# Variable-mobility plasma profile in a slab: margin comments

**The statement under comment.** A steady plasma fills the slab $-l/2<x<l/2$ between two plane walls, and all quantities depend on $x$ alone. The ions are singly charged, with mass $M$, density $n$, mean velocity $u$ and flux $\Gamma=nu$. Their mean free path for charge exchange is $\lambda_i$, the same at every speed. Each electron ionises at the rate $\nu_{iz}$. The electron temperature $T_e$ is written as an energy, and $u_B=\sqrt{T_e/M}$ is the Bohm speed. With $n_0=n(0)$,

$$n^3+\frac{\pi\,\Gamma^3}{2\lambda_i u_B^2\nu_{iz}}=n_0^3,\qquad \frac l2=\frac{2\pi}{3\sqrt3}\left[\frac{2\lambda_i u_B^2}{\pi\nu_{iz}^2}\right]^{1/3}.$$

The second relation holds when the density is zero at the walls.

**Premises.**

- The electron density equals the ion density.
- The electrons are in Boltzmann equilibrium at a uniform $T_e$.
- $\nu_{iz}$ is uniform, and ions are lost at the walls alone.
- The ion drift follows the local electric field through charge exchange in a cold gas at rest.

**Convention.** The formulas are written for $x\ge0$, where $u$, $\Gamma$ and the field $E$ are not negative. The left half is the mirror image. A prime denotes $d/dx$, and $e$ is the elementary charge.

## Comment 1, at "mean free path for charge exchange": the factor $2/\pi$

**Problem.** Ions move in a uniform field $E$. In a path element $dx$ an ion undergoes charge exchange with probability $dx/\lambda_i$, and the new ion starts at rest. Find the mean velocity $u$ and the mobility $\mu=u/E$. Then show what goes wrong if the speed is averaged over collisions instead of over ions.

**Solution.** Let $f(v)$ be the velocity distribution for $v>0$. The field shifts ions upward in velocity at the rate $eE/M$, and an ion of speed $v$ collides at the rate $v/\lambda_i$. New ions enter at $v=0$, so for $v>0$ the steady balance contains the shift and the loss:

$$\frac{eE}{M}\frac{df}{dv}=-\frac{v}{\lambda_i}f\quad\Rightarrow\quad f\propto\exp\left(-\frac{Mv^2}{2eE\lambda_i}\right).$$

This is half of a Gaussian. Its mean is

$$u=\frac{\int_0^\infty vf\,dv}{\int_0^\infty f\,dv}=\frac{eE\lambda_i/M}{\sqrt{\pi eE\lambda_i/(2M)}}=\sqrt{\frac{2eE\lambda_i}{\pi M}}.$$

Squaring and dividing by $uE$ gives the mobility

$$\mu=\frac uE=\frac{2e\lambda_i}{\pi Mu}.$$

It falls as the ions get faster, which is what "variable mobility" means here.

A count of flights confirms the factor. A flight of length $z$ from rest takes the time $\sqrt{2Mz/(eE)}$, and flight lengths have the density $e^{-z/\lambda_i}/\lambda_i$. The mean flight time is therefore

$$\tau=\int_0^\infty\sqrt{\frac{2Mz}{eE}}\;\frac{e^{-z/\lambda_i}}{\lambda_i}\,dz=\sqrt{\frac{\pi M\lambda_i}{2eE}}.$$

Mean distance over mean time, $\lambda_i/\tau$, is again $\sqrt{2eE\lambda_i/(\pi M)}$.

The tempting alternative averages the speed $\sqrt{2eEz/M}$ at the end of each flight. It gives $\sqrt{\pi eE\lambda_i/(2M)}$, which is larger than $u$ by the factor $\pi/2$. That average gives each collision the same weight and looks at each ion at its fastest moment. The flux $nu$ needs the average over the ions present at one instant.

In the slab the field depends on $x$. Using the formula there assumes that $E$ changes little over one mean free path. Comment 5 returns to this assumption.

## Comment 2, at "$n^3+\dots=n_0^3$": a conserved sum without division

**Problem.** Derive the first relation from the drift law and particle balance. Avoid dividing by $n'$, which vanishes at the midplane.

**Solution.** Boltzmann electrons have $n\propto e^{e\phi/T_e}$, where $\phi$ is the potential. With $E=-\phi'$ this becomes $eE=-T_e\,n'/n$. Inserted in the squared drift law of Comment 1, it gives

$$u^2=\frac{2\lambda_i}{\pi}\frac{eE}{M}=-C\,\frac{n'}{n},\qquad C=\frac{2\lambda_iu_B^2}{\pi}.$$

Multiplication by $n^2$ turns this into a flux law, and particle balance supplies the second equation:

$$\Gamma^2=-C\,n\,n',\qquad \Gamma'=\nu_{iz}n.$$

At a given density the flux is proportional to the square root of the density gradient, in contrast to Fick's law with its first power. The way out is to differentiate the cube of the flux:

$$(\Gamma^3)'=3\Gamma^2\,\Gamma'=3(-C\,n\,n')(\nu_{iz}n)=-C\nu_{iz}\,(n^3)'.$$

Hence $n^3+\Gamma^3/(C\nu_{iz})$ has the same value at every $x\ge0$. At the midplane $\Gamma=0$ by symmetry and $n=n_0$, so the value is $n_0^3$. Inserting $C$ gives

$$n^3+\frac{\pi\,\Gamma^3}{2\lambda_iu_B^2\nu_{iz}}=n_0^3.$$

On the left half $\Gamma$ is negative, and the relation holds there with $|\Gamma|^3$.

## Comment 3, at "the density is zero at the walls": a finite width from an infinite speed

**Problem.** If $n\to0$ while $\Gamma$ stays finite, then $u=\Gamma/n$ diverges. Show that this happens at a finite distance from the midplane, and find that distance.

**Solution.** The drift speed is a convenient variable because it obeys an equation of its own. From $u=\Gamma/n$,

$$u'=\frac{\Gamma'}{n}-u\,\frac{n'}{n}=\nu_{iz}+\frac{u^3}{C}.$$

The first term is the effect of the source. The second comes from the thinning of the plasma. Define

$$u_*=(C\nu_{iz})^{1/3},\qquad a=\frac{u_*}{\nu_{iz}}=\left[\frac{2\lambda_iu_B^2}{\pi\nu_{iz}^2}\right]^{1/3},\qquad t=\frac{u}{u_*}.$$

Then $a\,t'=1+t^3$. Since $u=0$ at the midplane,

$$\frac xa=F(t)=\int_0^t\frac{dq}{1+q^3}.$$

The conserved sum, divided by $n^3$, gives the density at the same $t$:

$$\frac{n}{n_0}=(1+t^3)^{-1/3}.$$

Zero density thus means $t\to\infty$. The integrand falls as $q^{-3}$, so the distance is finite.

Its value $I=F(\infty)$ follows from a substitution. Replacing $q$ by $1/q$ gives $I=\int_0^\infty q\,dq/(1+q^3)$. Adding the two forms and using $1+q^3=(1+q)(q^2-q+1)$,

$$2I=\int_0^\infty\frac{dq}{q^2-q+1}=\frac{2}{\sqrt3}\left(\frac\pi2+\frac\pi6\right)=\frac{4\pi}{3\sqrt3}.$$

Therefore

$$\frac l2=aI=\frac{2\pi}{3\sqrt3}\left[\frac{2\lambda_iu_B^2}{\pi\nu_{iz}^2}\right]^{1/3}.$$

The density $n_0$ has dropped out. The relation fixes the ionisation frequency that a steady plasma of width $l$ needs, whatever its density.

For positions inside the slab, partial fractions give

$$F(t)=\frac13\ln(1+t)-\frac16\ln(t^2-t+1)+\frac1{\sqrt3}\left[\arctan\frac{2t-1}{\sqrt3}+\frac\pi6\right].$$

Together with $n/n_0=(1+t^3)^{-1/3}$, this is the whole profile in closed form, with the drift speed as parameter.

## Comment 4, at the profile: flat middle, steep edge

**Problem.** Find how the density behaves near the midplane and near the wall. Find also the ratio of the mean density $\bar n$ to $n_0$.

**Solution.** *Near the midplane* $t$ is small. There $x/a=t-t^4/4+\dots$ and $n/n_0=1-t^3/3+\dots$, so to leading order on both sides

$$\frac n{n_0}\simeq1-\frac13\left|\frac xa\right|^3.$$

The curvature vanishes at $x=0$. The reason lies in the flux law: near the midplane $\Gamma\simeq\nu_{iz}n_0x$, and the gradient grows as $\Gamma^2$, hence as $x^2$. With a constant mobility the gradient would grow as $\Gamma$, and the top of the profile would be a parabola.

*Near the wall* $t$ is large. The remaining distance $\delta=l/2-x$ satisfies

$$\frac\delta a=\int_t^\infty\frac{dq}{1+q^3}\simeq\frac1{2t^2},\qquad \frac n{n_0}\simeq\frac1t\simeq\sqrt{\frac{2\delta}{a}}.$$

The density reaches zero with an infinite slope. The product $n\,n'$ stays finite, and so does the flux.

*The mean* needs no integration of the profile. The ions made in the half slab all leave through its wall, so $\nu_{iz}\bar n\,l/2=\Gamma(l/2)$. At $n=0$ the conserved sum gives $\Gamma(l/2)=n_0u_*$. Consequently

$$\frac{\bar n}{n_0}=\frac{u_*}{\nu_{iz}\,l/2}=\frac{a}{l/2}=\frac{3\sqrt3}{2\pi},$$

which is 0.827. This ratio is the same for every gas, pressure and width within the premises.

## Comment 5, at "the density is zero at the walls": what happens at the Bohm speed

**Problem.** For cold ions and a collisionless sheath, the Bohm criterion in its marginal form ends the quasi-neutral plasma where $u=u_B$. Find the density at that point and its distance from the wall on which $n=0$ was imposed. Then test the drift law there.

**Solution.** Write $t_B=u_B/u_*$. Cubing and inserting $u_*^3=C\nu_{iz}$ gives

$$t_B^3=\frac{\pi u_B}{2\lambda_i\nu_{iz}}.$$

The density at the Bohm point, $n_s$, follows from the profile:

$$\frac{n_s}{n_0}=\left(1+\frac{\pi u_B}{2\lambda_i\nu_{iz}}\right)^{-1/3}.$$

The width relation simplifies this ratio. From $a=u_*/\nu_{iz}$ one finds $\lambda_i/a=\pi/(2t_B^2)$, and $a=3\sqrt3\,l/(4\pi)$. Thus

$$t_B^2=\frac{3\sqrt3}{8}\,\frac l{\lambda_i}.$$

The edge ratio $n_s/n_0$ depends on $l/\lambda_i$ and on nothing else.

The strip beyond the Bohm point has the thickness

$$\delta_B=a\int_{t_B}^\infty\frac{dq}{1+q^3}<\frac a{2t_B^2}=\frac{\lambda_i}{\pi}.$$

At fixed $a$, moving the end of the plasma from zero density to the Bohm point therefore changes the half-width by less than a third of a mean free path.

*Test of the drift law.* In a fluid balance without ion pressure, the drift law keeps the field force and the drag $\pi u^2/(2\lambda_i)$ per unit mass. It omits the inertial term $(nu^2)'/n=uu'+\nu_{iz}u$, in which new ions start at rest. With $u'=\nu_{iz}(1+t^3)$, the ratio of the omitted term to the drag is

$$r=\frac{2\lambda_i}{\pi}\,\frac{u'+\nu_{iz}}{u}=\frac{2+t^3}{t\,t_B^2}.$$

Its derivative vanishes at $t=1$, where $r$ takes its smallest value $3/t_B^2=8\lambda_i/(\sqrt3\,l)$. At the Bohm point $r=1+2/t_B^3$, so the omitted term exceeds the drag.

The assumption of a nearly uniform field can be tested in the same way. Since $E\propto u^2$, the relative change of the field over one mean free path is, to first order,

$$\lambda_i\frac{E'}{E}=2\lambda_i\frac{u'}{u}=\frac{\pi(1+t^3)}{t\,t_B^2}.$$

It exceeds $\pi$ at the Bohm point. Both measures also diverge at the midplane, where $u=0$. In between they are proportional to $\lambda_i/l$ at fixed $t$, so in a slab many mean free paths wide both measures are small over a wide range of $t$. The value of $n_s$ is an extrapolation of the drift law to a point where its premises no longer hold.

## Comment 6, at the width relation: krypton as process gas in a plane reactor

**Problem.** Krypton at 10 mTorr fills a gap of 8 cm. Take the gap as $l$, with zero density at both plates. Find the electron temperature, the ionisation frequency, the profile and the ion flux to a plate. State how the assumed mean free path affects $T_e$.

**Data.** The ion mass is 83.8 amu. The remaining inputs are assumed parameters of a model gas:

- gas temperature $T_g$ = 300 K
- charge-exchange cross section $\sigma$ = 10⁻¹⁸ m²
- ionisation rate coefficient $K=K_0e^{-\mathcal E/T_e}$, with $K_0$ = 5 × 10⁻¹⁴ m³/s and $\mathcal E$ = 14 eV
- midplane density $n_0$ = 10¹⁷ m⁻³

The results are those of this model.

**Solution.** *Gas.* The ideal gas law gives $n_g=p/(k_BT_g)$ = 3.22 × 10²⁰ m⁻³. The mean free path is $\lambda_i=1/(n_g\sigma)$ = 3.11 mm.

*Electron temperature.* Cubing the width relation and solving for the frequency gives

$$\nu_{iz}^2=\frac{128\pi^2}{81\sqrt3}\,\frac{\lambda_iT_e}{Ml^3}.$$

The gas supplies $\nu_{iz}=n_gK_0e^{-\mathcal E/T_e}$. Equating the two,

$$\frac{81\sqrt3\,Ml^3(n_gK_0)^2}{128\pi^2\lambda_i}\,\frac{e^{-2\mathcal E/T_e}}{T_e}=1.$$

The logarithmic derivative of the left side with respect to $\ln T_e$ is $2\mathcal E/T_e-1$. The left side therefore rises for $T_e<2\mathcal E$, and at most one solution lies in that range. It is $T_e$ = 1.92 eV.

*Scales.* This temperature gives $u_B$ = 1490 m/s and $\nu_{iz}$ = 1.10 × 10⁴ s⁻¹. The scales of Comment 3 are $u_*$ = 364 m/s and $a$ = 3.31 cm.

*Profile.* Each row follows from a chosen $t=u/u_*$, with $x=aF(t)$ and $n/n_0=(1+t^3)^{-1/3}$. The last row is the Bohm point.

| $u/u_*$ | $u$ (m/s) | $x$ (cm) | $n/n_0$ |
|---|---|---|---|
| 1/2 | 182 | 1.61 | 0.961 |
| 1 | 364 | 2.76 | 0.794 |
| 2 | 727 | 3.61 | 0.481 |
| 4.09 | 1490 | 3.90 | 0.243 |

The Bohm point lies 0.983 mm from the plate, within the bound $\lambda_i/\pi$ = 0.989 mm.

The density is nearly flat around the midplane and falls ever more steeply towards the plate; the midplane form of Comment 4 follows it in the inner part, and the wall form follows it near the edge. The curves show $n/n_0$ against $x$ for krypton at 10 mTorr in the gap of 8 cm, from the midplane to the Bohm point.

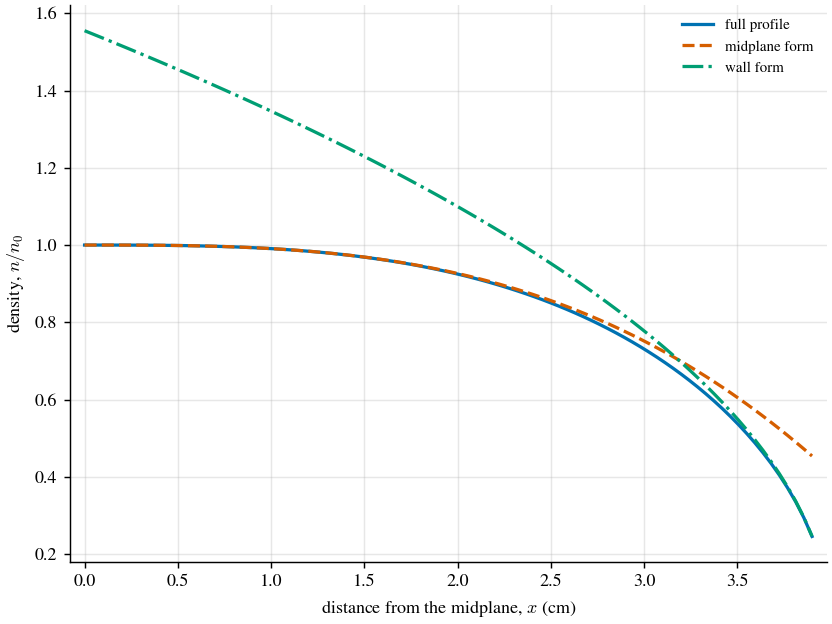

*Flux.* At the zero-density wall $\Gamma(l/2)=n_0u_*$ = 3.64 × 10¹⁹ m⁻² s⁻¹. This is an ion current density of 5.83 A/m². The flux through the Bohm point, $n_su_B$, is 99.5 percent of it. Ionisation in the last strip supplies the rest.

*Influence of the mean free path.* Keep $n_g$, $l$, $K_0$ and $\mathcal E$ fixed and vary $\lambda_i$ through $\sigma$. The logarithm of the balance then gives

$$\frac{d\ln T_e}{d\ln\lambda_i}=\frac1{2\mathcal E/T_e-1},$$

which is 0.0736. To first order, a mean free path longer by one percent raises $T_e$ by 0.0736 percent. 

*Premises in this slab.* The smallest ratio of the omitted inertial term to the drag is $8\lambda_i/(\sqrt3\,l)$ = 0.179. The cold-gas premise asks for a drift speed well above the thermal speed $\sqrt{k_BT_g/M}$ = 173 m/s. The two speeds are equal at $x$ = 1.53 cm, where the model density is still 0.967 of $n_0$. Closer to the midplane the model applies the cold-gas drift law outside its premise.